\section*{When do electron collisions make a Maxwellian? Comments on the critical ionisation degree}

\subsection*{Problem}

A model chlorine etch plasma contains Cl$_2$ molecules of mass 70.9 amu at a pressure of 1.5 Pa and a gas temperature of 500 K. The mean electron energy is $u=$ 2 eV. At this energy the model assumes a momentum-transfer cross section $\sigma=$ 10 Å$^2$ and one inelastic channel, with an assumed energy loss $\varepsilon_v=$ 0.07 eV and an assumed cross section $\sigma_v=$ 2 Å$^2$.

\begin{enumerate}
\item Find the mean fraction $\delta$ of its energy that an electron loses per momentum-transfer collision.
\item Derive the ionisation degree $n/N$ at which the electron--electron frequency equals the energy loss frequency, and evaluate it. Here $n$ is the electron density and $N$ the gas density.
\item Compare the two frequencies for electron densities of 2 × 10⁹ cm$^{-3}$ (plasma A) and 10¹¹ cm$^{-3}$ (plasma B).
\item Repeat the comparison in plasma B for a tail electron of energy $u_t=$ 12 eV. There the model keeps $\sigma$ and replaces the inelastic channel by one with an assumed loss $\varepsilon_t=$ 8 eV and an assumed cross section $\sigma_t=$ 2 Å$^2$.
\item The plasma also holds negative ions, with a density 3 times that of the electrons. Find the positive-ion fraction at the threshold of part 2.
\end{enumerate}

\emph{Premises.} The gas is ideal. Molecules are at rest and in their ground state before a collision. All ions are singly charged. Electron encounters are classical, binary and non-relativistic. Electrons alone screen the Coulomb force. The cross sections are those of the model, and so are the results.

\emph{Conventions.} SI equations are used, $e$ is the positive elementary charge, $m$ the electron mass, and $v=\sqrt{2u/m}$. The energy $u$ enters the equations in joules. The electron--electron frequency is the reference rate
\begin{equation}
\nu_{ee}=\frac{n e^4\ln\Lambda}{4\pi\varepsilon_0^2m^2v^3}.
\label{eq:ref}
\end{equation}

\subsection*{Solution, as comments on the steps}

\paragraph{Comment 1: what the comparison of frequencies means.}
Write the steady kinetic equation of a uniform, isotropic electron gas as
\begin{equation}
0=\nu_{ee}\,C[f]+\nu_{\rm loss}\,K[f].
\end{equation}
The dimensionless operator $C$ describes electron--electron collisions. The dimensionless operator $K$ holds the collisions with the gas and the heating that balances their energy loss. Divide by $\nu_{ee}$ and let $\nu_{\rm loss}/\nu_{ee}\to0$ with $K[f]$ bounded. What remains is $C[f]=0$, and by Boltzmann's $H$-theorem its isotropic solution is a Maxwellian.

The limit therefore asks for $\nu_{ee}\gg\nu_{\rm loss}$. The equality $\nu_{ee}=\nu_{\rm loss}$ marks the point where the two prefactors match. It defines the critical ionisation degree, and the Maxwellian belongs to the side far above it.

\paragraph{Comment 2: where $\delta$ comes from.}
Let an electron hit a molecule of mass $M$ at rest, and let $\chi$ be the deflection in the centre-of-mass frame. After an elastic collision the electron velocity is the centre-of-mass velocity, of size $mv/(m+M)$, plus a vector of length $Mv/(m+M)$ turned by $\chi$. The fraction of energy lost is then
\begin{equation}
1-\frac{m^2+M^2+2mM\cos\chi}{(m+M)^2}
=\frac{2mM}{(m+M)^2}\,(1-\cos\chi).
\end{equation}
The factor $1-\cos\chi$ is the weight that defines the momentum-transfer cross section, $\sigma=\int(1-\cos\chi)\,d\sigma_{\rm el}$. Integration over all elastic collisions thus gives $\kappa\sigma$, with
\begin{equation}
\kappa=\frac{2mM}{(m+M)^2}.
\end{equation}
This is why $\sigma$, and not the total elastic cross section, stands beside $\kappa$.

An inelastic collision removes the fraction $\varepsilon_v/u$. Adding both channels defines $\delta$:
\begin{equation}
\delta\sigma=\kappa\sigma+\frac{\varepsilon_v}{u}\,\sigma_v .
\label{eq:delta}
\end{equation}
The product $\delta\sigma$ is an energy-loss cross section. The loss rate needs this product, so $\delta$ has to be paired with the same $\sigma$ by which it was defined.

For the model, $\kappa=$ 1.55 × 10⁻⁵, and
\begin{equation}
\delta\sigma=0.0702\ \text{Å}^2,\qquad
\delta=\frac{0.0702\ \text{Å}^2}{10\ \text{Å}^2}=0.702\,\%.
\end{equation}
This answers part 1. The inelastic channel makes $\delta$ larger than the elastic value $\kappa$ by a factor of 453. Because the critical degree will turn out proportional to $\delta/\ln\Lambda$, putting $\delta=\kappa$ here would, at the same $\ln\Lambda$, lower the threshold by that factor.

\paragraph{Comment 3: the energy loss frequency.}
An electron meets molecules at the rate $Nv$ per unit cross section. Its fractional energy loss per unit time is
\begin{equation}
\nu_{\rm loss}=\delta N\sigma v .
\label{eq:loss}
\end{equation}
The ideal gas law gives $N=p/(k_BT_g)=$ 2.17 × 10¹⁴ cm$^{-3}$. The speed is $v=$ 839 km/s, and hence $\nu_{\rm loss}=$ 128 ms$^{-1}$.

\paragraph{Comment 4: how the reference rate is tied to energy exchange.}
Take a test electron of speed $v$ and a partner at rest. The reduced mass is $m/2$. Rutherford scattering with impact parameter $b$ obeys
\begin{equation}
\tan\frac{\chi}{2}=\frac{b_0}{b},\qquad
b_0=\frac{e^2}{4\pi\varepsilon_0(m/2)v^2}=\frac{e^2}{4\pi\varepsilon_0u}.
\end{equation}
For equal masses the partner receives the energy
\begin{equation}
\Delta u=u\sin^2\frac{\chi}{2}=u\,\frac{b_0^2}{b^2+b_0^2}.
\end{equation}
Sum over impact parameters up to the screening length $\lambda$, with $\Lambda=\lambda/b_0$:
\begin{equation}
\int_0^{\lambda}\frac{\Delta u}{u}\,2\pi b\,db
=\pi b_0^2\ln(1+\Lambda^2)\simeq2\pi b_0^2\ln\Lambda .
\label{eq:coul}
\end{equation}
The last step uses $\Lambda\gg1$. The part left out of the logarithm is $\ln(1+\Lambda^{-2})$, which is smaller than $\Lambda^{-2}$.

Multiplication by $nv$ gives the fractional energy loss rate $\nu_E$ to partners at rest. Insert $b_0$ and use $m^2v^4=4u^2$:
\begin{equation}
\nu_E=2\pi b_0^2\,nv\ln\Lambda
=\frac{n e^4v\ln\Lambda}{8\pi\varepsilon_0^2u^2}=2\nu_{ee}.
\end{equation}
The reference rate is half of this energy loss rate. In terms of $b_0$ it reads
\begin{equation}
\nu_{ee}=\pi b_0^2\,nv\ln\Lambda .
\label{eq:short}
\end{equation}
The factor 2 is a matter of definition, and it passes directly into the threshold. Equating $\nu_E$, instead of $\nu_{ee}$, to $\nu_{\rm loss}$ would put $8\pi$ where the next comment finds $16\pi$, at the same $\ln\Lambda$.

Partners at rest are part of the definition of the reference rate. In the plasma the partners move, so the threshold is a scale defined by \eqref{eq:ref}, and the energy exchange with a moving population is not computed here.

\paragraph{Comment 5: the speed cancels, the energy does not.}
At fixed $\ln\Lambda$, the rate \eqref{eq:ref} falls as $v^{-3}$, while \eqref{eq:loss} contains $v$ to the first power. Since $m^2v^3=4u^2/v$,
\begin{equation}
\nu_{ee}=\frac{n e^4v\ln\Lambda}{16\pi\varepsilon_0^2u^2}.
\end{equation}
Set this equal to $\delta N\sigma v$. One factor $v$ drops out on each side, and
\begin{equation}
\boxed{\left(\frac nN\right)_c=\frac{16\pi\varepsilon_0^2\,\delta\sigma\,u^2}{e^4\ln\Lambda}
=\frac{\delta\sigma}{\pi b_0^2\ln\Lambda}}
\label{eq:crit}
\end{equation}
The second form shows the content of the result: it is the ratio of two cross sections, one for energy loss to the gas and one for Coulomb encounters. It also settles the dimensions, because both are areas.

\paragraph{Comment 6: joules, volts and temperatures.}
If the energy is written as $u=eU$ with $U$ in volts, two powers of $e$ cancel:
\begin{equation}
\left(\frac nN\right)_c=\frac{16\pi\varepsilon_0^2\,\delta\sigma\,U^2}{e^2\ln\Lambda}.
\end{equation}
Using $U$ together with $e^4$ is a mistake of dimension. A second trap is to insert the electron temperature $T$, in energy units, for $u$. With $u=3T/2$ this multiplies the result by $4/9$ at fixed $\delta\sigma$ and $\ln\Lambda$.

\paragraph{Comment 7: the logarithm contains the unknown.}
The screening length depends on $n$, so \eqref{eq:crit} is an implicit equation. Take the electron Debye length with $T=2u/3$:
\begin{equation}
\lambda^2=\frac{\varepsilon_0T}{ne^2}=\frac{2\varepsilon_0u}{3ne^2}.
\end{equation}
Write $L=\ln\Lambda$ at the threshold, where $n=N\delta\sigma/(\pi b_0^2L)$. Then $b_0$ cancels from $\Lambda^2=\lambda^2/b_0^2$:
\begin{equation}
\Lambda^2=GL,\qquad G=\frac{2\pi\varepsilon_0u}{3e^2N\delta\sigma},\qquad
L=\tfrac12\ln(GL).
\label{eq:log}
\end{equation}
The function $L-\frac12\ln(GL)$ falls for $L<\frac12$ and rises for $L>\frac12$. Its minimum is negative if $G>2\,{\rm e}$, where ${\rm e}$ is the base of natural logarithms. One root then lies below $\frac12$ and one above. The upper root is the one compatible with $\Lambda\gg1$.

The model has $G=$ 1.52 × 10⁹, which meets the condition, and the upper root is $L=$ 11.8.

\paragraph{Comment 8: the number for part 2.}
The Coulomb length is
\begin{equation}
b_0=\frac{e^2}{4\pi\varepsilon_0u}=0.720\ \text{nm},\qquad
\pi b_0^2=163\ \text{Å}^2 .
\end{equation}
Equation \eqref{eq:crit} becomes
\begin{equation}
\left(\frac nN\right)_c=
\frac{0.0702\ \text{Å}^2}{(163\ \text{Å}^2)\,(11.8)}.
\end{equation}
The critical ionisation degree is 3.65 × 10⁻⁵. The corresponding electron density is $n_c=N(n/N)_c=$ 7.93 × 10⁹ cm$^{-3}$, and the Debye length at that density is 96.4 µm.

\paragraph{Comment 9: how pressure enters.}
At fixed $u$ and $\delta\sigma$, the gas density affects the critical degree through $L$ alone. Differentiate $L=\frac12\ln(GL)$ with $G\propto1/N$:
\begin{equation}
\frac{d\ln L}{d\ln N}=-\frac{1}{2L-1},\qquad
\frac{d\ln(n/N)_c}{d\ln N}=\frac{1}{2L-1}.
\end{equation}
The second exponent is 0.0442 in the model. The critical electron density $n_c$ has this exponent plus 1, so it grows slightly faster than the pressure at fixed gas temperature.

\paragraph{Comment 10: two plasmas on either side.}
For a given density the direct measure is the ratio
\begin{equation}
R=\frac{\nu_{ee}}{\nu_{\rm loss}}=\frac nN\,\frac{\pi b_0^2\ln\Lambda}{\delta\sigma},
\label{eq:ratio}
\end{equation}
with $\Lambda$ taken at the actual $n$. Because $\Lambda^2\propto1/n$,
\begin{equation}
\frac{d}{dn}\left(n\ln\Lambda\right)=\ln\Lambda-\tfrac12 .
\end{equation}
This is positive for $\ln\Lambda>\frac12$. In that range $R$ rises with $n$ and passes through 1 once, at $n_c$.

Plasma A has $\ln\Lambda=$ 12.5 and $R=$ 0.267: energy goes to the gas faster than the reference rate of electron encounters. Plasma B has $\ln\Lambda=$ 10.5 and $R=$ 11.3: the order is reversed. This answers part 3. By Comment 1, the Maxwellian is the limit of large $R$, so the value of $R$ says more than the statement that $R$ exceeds 1.

\paragraph{Comment 11: the tail has its own threshold.}
The energy $u$ in \eqref{eq:crit} is that of the electron under test. For a tail electron, $b_0$ is replaced by $b_t=e^2/(4\pi\varepsilon_0u_t)=$ 0.120 nm. The screening length remains that of the bulk electrons. The loss cross section becomes
\begin{equation}
(\delta\sigma)_t=\kappa\sigma+\frac{\varepsilon_t}{u_t}\,\sigma_t=1.33\ \text{Å}^2 .
\end{equation}
With $\ln\Lambda_t=\ln(\lambda/b_t)=$ 12.3 in plasma B, the ratio of frequencies is
\begin{equation}
R_t=\frac nN\,\frac{\pi b_t^2\ln\Lambda_t}{(\delta\sigma)_t}.
\end{equation}
Its value is 0.0192, which is below 1. Two changes act together: the factor $u^2$ in \eqref{eq:crit} grows by $(u_t/u)^2=$ 36, and the loss cross section grows by a factor of 19.0.

Plasma B thus lies above the threshold at the mean energy and below it in the tail. Passing the test at 2 eV does not establish a Maxwellian at 12 eV. This matters for any rate coefficient whose threshold lies in the tail, since its integral samples that part of the distribution. This answers part 4.

Both ratios rise with the electron density, but the tail electron reaches equal frequencies only at a much higher density than the electron of mean energy, and plasma B lies between the two crossings. The curves show $R$ at $u=$ 2 eV and $R_t$ at $u_t=$ 12 eV against $n$, with the gas held at 1.5 Pa and 500 K and the mean energy of the screening electrons at 2 eV.

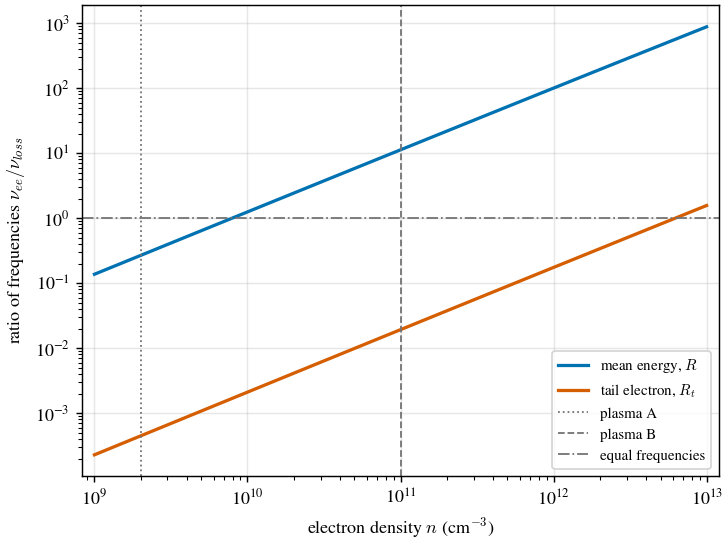

\paragraph{Comment 12: which ionisation degree is meant.}
The density $n$ in \eqref{eq:ref} counts electrons, because they are the collision partners. With negative ions of density $n_-=\alpha n$, quasineutrality gives the positive-ion density
\begin{equation}
n_+=n+n_-=(1+\alpha)\,n .
\end{equation}
At the threshold the positive-ion fraction is therefore
\begin{equation}
\frac{n_+}{N}=(1+\alpha)\left(\frac nN\right)_c .
\end{equation}
For $\alpha=$ 3 it equals 1.46 × 10⁻⁴, which answers part 5. Inserting the positive-ion density for $n$ in \eqref{eq:ratio} would overstate $n/N$ by the factor $1+\alpha$.